How a high-dose boron profile responds to dose, time, temperature and solver settings

Question

A fixed dose Q of boron is placed at the surface of silicon at t = 0 and annealed. The surface x = 0 passes no boron. How do the front depth and the surface concentration respond when one condition is changed: the dose, the time, the temperature, the field term in the solver, or the position of the source?

The model

Boron is taken as fully ionised acceptors of concentration C, with diffusivity D_i p/n_i, where p is the hole concentration, n_i the intrinsic concentration and D_i the diffusivity at p = n_i. In the extrinsic limit p = C.

The holes carry no net current, so they set up a field E = (kT/q)(1/p) ∂p/∂x. The field drives the negative boron ions with a flux −(D_i p/n_i)(C/p) ∂p/∂x. With p = C this drift flux equals the diffusion flux, and the total is

J = −K C ∂C/∂x, with K = 2D_i/n_i.

This is the case m = 1 of the effective diffusivity D = K C^m. The law is imposed down to C = 0, which is the limit n_i → 0 at fixed D_i/n_i. The sharp front below belongs to this limit model.

The profile

For any m > 0 the equation is ∂C/∂t = ∂/∂x (K C^m ∂C/∂x). Put C = t^(−a) f(ξ) with ξ = x t^(−a). This form keeps the dose constant, and the powers of t cancel if a = 1/(m+2). What remains is

−a (ξf)′ = K (f^m f′)′.

Integrate once. The constant is zero because no boron crosses x = 0, so K f^m f′ = −aξf. Where f > 0, divide by f and integrate again:

f^m = A − m ξ²/[2(m+2)K].

Hence, inside the front,

C = t^(−1/(m+2)) [A − m x²/(2(m+2)K t^(2/(m+2)))]^(1/m),

and C = 0 outside. The flux inside is J = xC/[(m+2)t]. It vanishes at the front together with C, so the two parts join without loss of dose.

The dose fixes A. Let C_s be the surface concentration and x_f the front depth. Setting the bracket to zero gives x_f² = 2(m+2)K t C_s^m/m. The dose is Q = C_s x_f I, where I is the integral of (1−u²)^(1/m) from 0 to 1, that is I = (√π/2) Γ(1+1/m)/Γ(3/2+1/m). Eliminating C_s gives

x_f^(m+2) = [2(m+2)/m] K t (Q/I)^m.

For m = 1, I = 2/3 and the working formulas are

x_f = (9KQt)^(1/3), C_s = 3Q/(2x_f), C = C_s (1 − x²/x_f²).

The baseline

The anneal is at 1273 K for 60 s with Q = 5 × 10¹⁵ cm⁻². The model parameters at this temperature are assumed: D_i = 10⁻¹⁴ cm²/s and n_i = 10¹⁹ cm⁻³. They give x_f = 175 nm and C_s = 4.27 × 10²⁰ cm⁻³. The calculated C exceeds 10 n_i down to a depth of 154 nm.

A scaling argument serves for all the predictions. The dose spread over the depth gives C ~ Q/x_f, so the diffusivity is about KQ/x_f. Insert this in x_f² ~ Dt and the result is x_f³ ~ KQt. Each factor acts on the depth with the power 1/3.

Change 1: the dose is doubled

Reasoning. More boron means a higher diffusivity, so the front moves deeper, by the factor 2^(1/3). The surface concentration follows Q/x_f and rises by 2^(2/3).

Calculation. The front moves to 221 nm, a gain of 26.0 percent. The surface concentration becomes 6.79 × 10²⁰ cm⁻³. The profile can also be written C = C_s − x²/(6Kt), whose curvature does not contain Q. Extra dose therefore lifts the parabola by the same amount at every depth inside the old front.

Change 2: the time is doubled

Reasoning. The front moves deeper, but the profile thins out and its diffusivity falls as it spreads. The factor is 2^(1/3), less than the 2^(1/2) of a constant diffusivity. At fixed dose, a deeper profile must have a lower surface concentration.

Calculation. The front again reaches 221 nm, but C_s falls to 3.39 × 10²⁰ cm⁻³. The concentration drops near the surface and rises farther in. Equating the old and new profiles gives the crossing depth

x_c = x_f [2(1 − 2^(−1/3))]^(1/2) = 113 nm,

with x_f the old front depth.

Doubling the dose raises the profile at every depth inside the old front, whereas doubling the time lowers it before x_c and raises it from there to the old front, yet both changes lead to the same new front. The curves show C against x for the baseline, with Q = 5 × 10¹⁵ cm⁻² and an anneal of 60 s, and for each doubling alone. The temperature is held at 1273 K, with D_i and n_i at their baseline values.

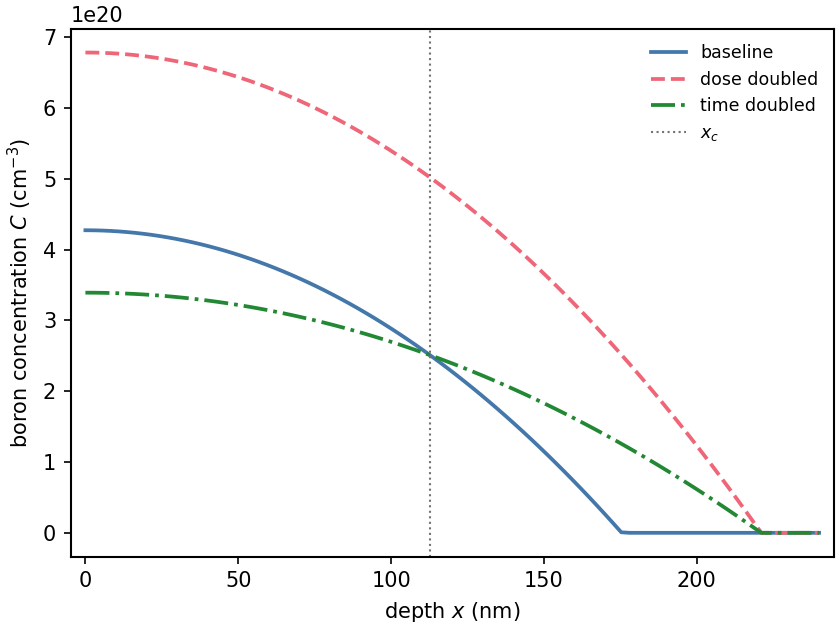

Change 3: the temperature is raised by 50 K

Reasoning. Both D_i and n_i rise, and they act on K in opposite directions. Assume Arrhenius laws with activation energies E_D = 3.5 eV for D_i and E_n = 0.8 eV for n_i. Then K varies as exp[−(E_D − E_n)/(kT)]. Since E_D > E_n, K rises, the front moves deeper and the surface concentration falls.

Calculation. K grows by the factor 2.53, so the depth grows by its cube root, 1.36. The front lies at 239 nm and C_s is 3.14 × 10²⁰ cm⁻³. If the rise of n_i were left out, the predicted front would be at 262 nm, which is too deep for this model.

Change 4: the solver omits the field term

Reasoning. Half of the flux is drift, so K is halved. The computed front is too shallow by the factor 2^(−1/3), and the surface concentration is too high by 2^(1/3).

Calculation. The front stops at 139 nm, an error of −20.6 percent, with C_s = 5.39 × 10²⁰ cm⁻³. Since K and t enter as a product, this wrong profile is the correct one for half the anneal time.

Change 5: the source is buried

The same dose now starts in a plane deep inside the silicon, farther from the surface than the boron travels.

Reasoning. By symmetry no boron crosses the source plane, so each side behaves like the original problem with dose Q/2. The reach from the source shrinks by 2^(−1/3), and the peak falls by 2^(−2/3). The surface has no influence, because C is zero beyond the front.

Calculation. The boron travels 139 nm to each side, and the peak is 2.69 × 10²⁰ cm⁻³.

Summary

Case | front distance (nm) | peak concentration (cm⁻³)
Baseline | 175 | 4.27 × 10²⁰
Dose doubled | 221 | 6.79 × 10²⁰
Time doubled | 221 | 3.39 × 10²⁰
Temperature raised | 239 | 3.14 × 10²⁰
Field term omitted | 139 | 5.39 × 10²⁰
Source buried | 139 | 2.69 × 10²⁰

In every case the peak stays above ten times the n_i of its temperature.

The table also shows what a front depth can and cannot reveal. Doubling the dose and doubling the time give the same front, as do the missing field term and the buried source. Within each pair the peak concentrations differ by a factor of 2. For a surface source, the front distance and the peak together fix the dose, Q = 2C_s x_f/3, and the product Kt = x_f²/(6C_s). They do not separate K from t, so they cannot tell a change of time from a change of temperature or a missing field term that gives the same Kt.